# Dissociation of fluorine in an inert diluent

A hot zone fed with diluted fluorine contains both F₂ molecules and F atoms. At equilibrium the split between them depends on temperature, total pressure and dilution. For F₂ of initial mole fraction $x$ at fixed total pressure $P$, the dissociated fraction $a$ is the positive root of

$$x(K+4P)\,a^2+K(1-x)\,a-K=0 ,\qquad K=\frac{p_{\mathrm F}^2}{p_{\mathrm F_2}} .$$

The derivation below starts from the equilibrium condition, solves the quadratic, and extracts the effect of dilution.

## Premises and conventions

1. The gas contains F₂, F and a diluent such as Ar. The one reaction is $\mathrm{F_2}\rightleftharpoons\mathrm F+\mathrm F$. The diluent does not react, and no fluorine is lost to walls or other species.
2. The mixture is an ideal gas, uniform in temperature $T$ and total pressure $P$, and it has reached equilibrium.
3. $T$ and $P$ are held fixed during dissociation, so the volume adjusts.
4. $x$ is the mole fraction of F₂ before any dissociation, with $0<x\le 1$. The initial mole fraction of diluent is $1-x$.
5. $a$ is the fraction of the initial F₂ molecules that has dissociated. It is not the mole fraction of F atoms.
6. $K$ is defined with partial pressures and therefore has the unit of pressure. $K$ and $P$ must be entered in the same unit.

For a steady stream, the amounts below can be read as amounts per unit time, with the same premises applied to the equilibrated gas.

## Step 1: the equilibrium condition

Let $\xi$ be the amount of F₂ that has dissociated. A further step $d\xi$ changes the amounts by

$$dn_{\mathrm F_2}=-d\xi,\qquad dn_{\mathrm F}=2\,d\xi,\qquad dn_{\text{dil}}=0 .$$

At fixed $T$ and $P$ the Gibbs energy changes by $dG=\sum_i\mu_i\,dn_i$, where $\mu_i$ is the chemical potential of species $i$. Hence

$$\frac{dG}{d\xi}=2\mu_{\mathrm F}-\mu_{\mathrm F_2}.$$

For an ideal gas mixture, with a standard pressure $p^\circ$,

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.$$

Inserting this gives

$$\frac{dG}{d\xi}=2\mu_{\mathrm F}^\circ-\mu_{\mathrm F_2}^\circ+RT\ln\frac{p_{\mathrm F}^2}{p_{\mathrm F_2}\,p^\circ}.$$

Define

$$K(T)=p^\circ\exp\!\left(-\frac{2\mu_{\mathrm F}^\circ-\mu_{\mathrm F_2}^\circ}{RT}\right),\qquad Q=\frac{p_{\mathrm F}^2}{p_{\mathrm F_2}} .$$

The standard terms then combine with the logarithm to

$$\frac{dG}{d\xi}=RT\ln\frac{Q}{K}.$$

The derivative vanishes when $Q=K$. This is the law of mass action for the reaction. Since $\mu_i^\circ$ depends on temperature alone, so does $K$ once $p^\circ$ has been chosen. The diluent does not enter $K$; its influence must come through the partial pressures.

## Step 2: the mole balance

Start with one mole of mixture. It holds $x$ moles of F₂ and $1-x$ moles of diluent. When the fraction $a$ of the F₂ has dissociated, $xa$ moles of F₂ are gone and $2xa$ moles of F have formed:

| Species | Initial amount / mol | Amount at dissociation $a$ / mol |
|---|---|---|
| F₂ | $x$ | $x(1-a)$ |
| F | $0$ | $2xa$ |
| Diluent | $1-x$ | $1-x$ |
| Total | $1$ | $1+xa$ |

The total follows from

$$x(1-a)+2xa+(1-x)=1+xa .$$

At fixed $T$ and $P$, the volume therefore grows by the factor $1+xa$.

## Step 3: partial pressures and mass action

Each partial pressure is the mole fraction times $P$:

$$p_{\mathrm F}=\frac{2xa}{1+xa}P,\qquad p_{\mathrm F_2}=\frac{x(1-a)}{1+xa}P,\qquad p_{\text{dil}}=\frac{1-x}{1+xa}P .$$

The reaction quotient becomes

$$Q(a)=\frac{4x^2a^2P^2}{(1+xa)^2}\cdot\frac{1+xa}{x(1-a)P}=\frac{4xP\,a^2}{(1-a)(1+xa)} .$$

One factor $x$, one factor $P$ and one factor $1+xa$ have cancelled. 

**There is one equilibrium, and it is a minimum of $G$.** For $0<a<1$, the logarithmic derivative of $Q$ is

$$\frac{d\ln Q}{da}=\frac{2}{a}+\frac{1}{1-a}-\frac{x}{1+xa}.$$

The last term obeys $x/(1+xa)<1/a$, because $xa<1+xa$. The derivative is thus positive. $Q$ rises from 0 at $a=0$ without bound as $a\to1$, and it passes the value $K$ once. Below that point $dG/d\xi$ is negative; above it, positive. The crossing is the minimum of $G$.

## Step 4: the quadratic

Set $Q(a)=K$ and multiply by $(1-a)(1+xa)$, which is nonzero for $0<a<1$:

$$4xP\,a^2=K(1-a)(1+xa).$$

Expand the product on the right:

$$(1-a)(1+xa)=1-(1-x)a-xa^2 .$$

Substitution gives

$$4xP\,a^2=K-K(1-x)a-Kxa^2 ,$$

and collecting all terms on the left gives the stated result:

$$\boxed{\,x(K+4P)\,a^2+K(1-x)\,a-K=0\,}$$

The product of the two roots is $-K/[x(K+4P)]$, which is negative. One root is therefore positive and the other negative. Call the left side $f(a)$. Then

$$f(0)=-K<0,\qquad f(1)=x(K+4P)+K(1-x)-K=4xP>0 .$$

The positive root lies between 0 and 1, as a dissociated fraction must.

## Step 5: the explicit solution

The discriminant of the quadratic is

$$\Delta=K^2(1-x)^2+4xK(K+4P).$$

Since $(1-x)^2+4x=(1+x)^2$, it simplifies to

$$\Delta=K^2(1+x)^2+16xKP .$$

The positive root is

$$a=\frac{-K(1-x)+\sqrt{\Delta}}{2x(K+4P)} .$$

For small $x$ this form subtracts two nearly equal quantities and divides by a small one. Multiply numerator and denominator by $K(1-x)+\sqrt\Delta$. The new numerator is

$$\Delta-K^2(1-x)^2=4xK(K+4P),$$

so $2x(K+4P)$ cancels:

$$\boxed{\,a=K\,\frac{2}{K(1-x)+\sqrt{K^2(1+x)^2+16xKP}}\,}$$

The denominator is now a sum of nonnegative terms, and the expression can be evaluated at any $x$ from 0 to 1.

## Step 6: limits and the effect of dilution

**Pure fluorine.** At $x=1$ the linear term of the quadratic vanishes, leaving $(K+4P)a^2=K$. Thus

$$a_{\text{pure}}=\sqrt{\frac{K}{K+4P}} .$$

**High dilution.** As $x\to0$ at fixed $K$ and $P$, the square root in the explicit solution tends to $K$, and

$$a\to K\,\frac{2}{K+K}=1 .$$

The dissociated fraction tends to 1, while the partial pressure of F atoms tends to 0 because it carries the factor $x$.

**Between the limits.** Write $\kappa=P/K$ and divide the explicit solution by $K$:

$$a=\frac{2}{D},\qquad D=1-x+\sqrt{(1+x)^2+16\kappa x}.$$

The slope of the denominator is

$$\frac{dD}{dx}=-1+\frac{1+x+8\kappa}{\sqrt{(1+x)^2+16\kappa x}} .$$

The fraction exceeds 1, because

$$(1+x+8\kappa)^2-\left[(1+x)^2+16\kappa x\right]=16\kappa+64\kappa^2>0 .$$

Hence $D$ rises with $x$ and $a$ falls. At fixed temperature and total pressure, dilution increases the dissociated fraction. For $x>0$, $D$ also rises with $\kappa$, so raising the total pressure at fixed temperature lowers $a$.

Towards high dilution the three curves draw together near $a=1$, while at the pure-fluorine end they lie far apart. They show the dissociated fraction $a$ at fixed total pressure against the initial mole fraction $x$ of F₂, with $P/K$ held at 0.1, 1 and 10.

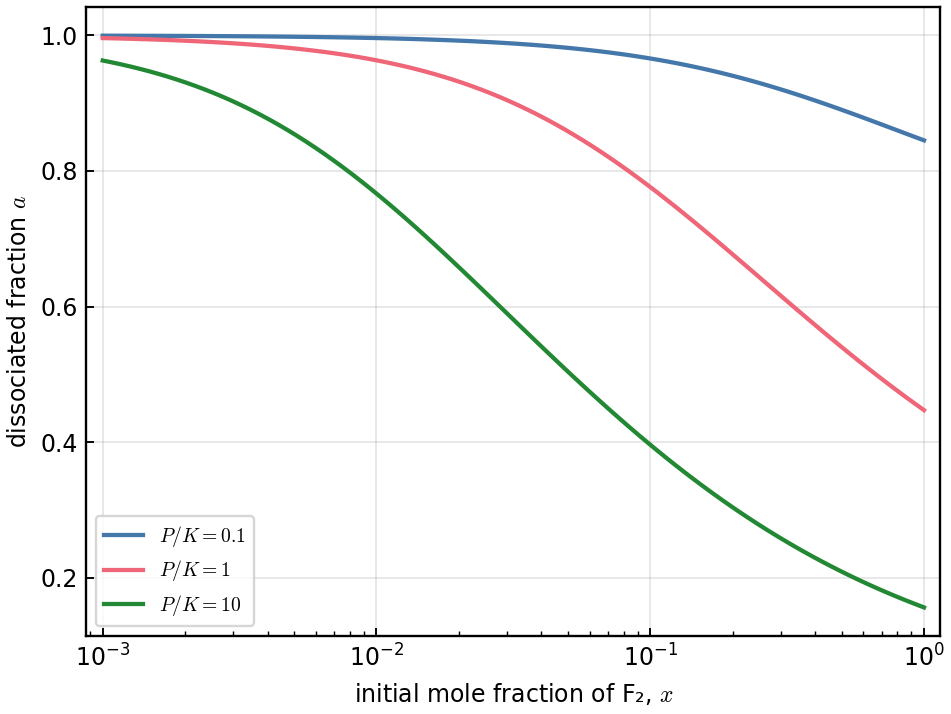

**A bound for quick estimates.** Solving the mass-action equation for the undissociated fraction gives

$$1-a=\frac{4xP}{K}\,\frac{a^2}{1+xa}<\frac{4xP}{K}.$$

The inequality holds because $a^2<1$ and $1+xa>1$. To keep the undissociated fraction below a chosen value $\varepsilon$, it is sufficient to take $x\le \varepsilon K/(4P)$. As $x\to0$, the factor $a^2/(1+xa)$ tends to 1, so the leading behaviour is $a=1-4xP/K+O(x^2)$.

**Dilution needed for a target.** The mass-action equation is linear in $x$. Solving it gives

$$x=\frac{K(1-a)}{a\left[4aP-K(1-a)\right]} .$$

This yields the required initial mole fraction for a target $a_{\text{pure}}\le a<1$. At the lower end it gives $x=1$; as the target approaches 1, it gives $x\to0$.

## Step 7: why fixed pressure matters

Consider instead a closed, rigid vessel at the same temperature $T$. Let its initial F₂ partial pressure be $p_0$. At fixed $T$ and volume, partial pressure is proportional to amount, so

$$p_{\mathrm F}=2ap_0,\qquad p_{\mathrm F_2}=(1-a)p_0,\qquad K=\frac{4p_0a^2}{1-a}.$$

The diluent has dropped out: adding it to this vessel at fixed $T$ leaves $a$ unchanged. The positive root is

$$a_V=K\,\frac{2}{K+\sqrt{K^2+16Kp_0}} .$$

At fixed total pressure, by contrast, a larger diluent share leaves a smaller initial F₂ partial pressure $xP$, and the gas can also expand as atoms form. To isolate the expansion, let both systems start with $p_0=xP$. At any given $a$ between 0 and 1, the fixed-pressure quotient is smaller than the fixed-volume quotient by the factor $1/(1+xa)$. Both quotients rise with $a$, so the fixed-pressure system reaches $K$ at a larger $a$.

## Step 8: sensitivity to the equilibrium constant

An uncertainty in $K$ carries over to $a$. At fixed $x$ and $P$, differentiating $\ln Q(a)=\ln K$ gives

$$S=\frac{da}{d\ln K}=\left[\frac{2}{a}+\frac{1}{1-a}-\frac{x}{1+xa}\right]^{-1}.$$

The bracket was shown to be positive in Step 3. A larger $K$ therefore gives a larger $a$, and a small relative change $\delta K/K$ changes $a$ by $S\,\delta K/K$ to first order.

## Numerical illustration: 5 percent F₂ in Ar

Take $x=$ 0.05, a total pressure of 100 Pa (1 mbar) and a temperature of 900 K. The equilibrium constant at this temperature is an assumed model parameter, $K=$ 80 Pa. The results below belong to this model.

The discriminant gives $\sqrt\Delta=$ 116 Pa. The explicit solution is then

$a=$ 0.833.

Thus 83.3 percent of the initial F₂ is dissociated. The total amount of gas, and with it the volume at fixed $T$ and $P$, has grown by the factor $1+xa=$ 1.042. The equilibrium composition is:

| Species | Mole fraction | Partial pressure / Pa |
|---|---|---|
| F | 0.0800 | 8 |
| F₂ | 0.00800 | 0.800 |
| Ar | 0.912 | 91.2 |

Inserting the partial pressures into $p_{\mathrm F}^2/p_{\mathrm F_2}$ returns 80 Pa, the assumed $K$. The number density of F atoms is $p_{\mathrm F}/(k_{\mathrm B}T)=$ 6.44 × 10¹⁴ cm⁻³.

Pure F₂ at the same temperature and total pressure would have $a_{\text{pure}}=$ 0.408. A rigid vessel filled with the 5 percent mixture at the same initial pressure and temperature would reach $a_V=$ 0.828. The undissociated fraction in the fixed-pressure mixture is 0.167, below the bound $4xP/K=$ 0.250.

The sensitivity is $S=$ 0.120. To first order, raising the assumed $K$ by 10 percent would therefore raise $a$ by 0.0120.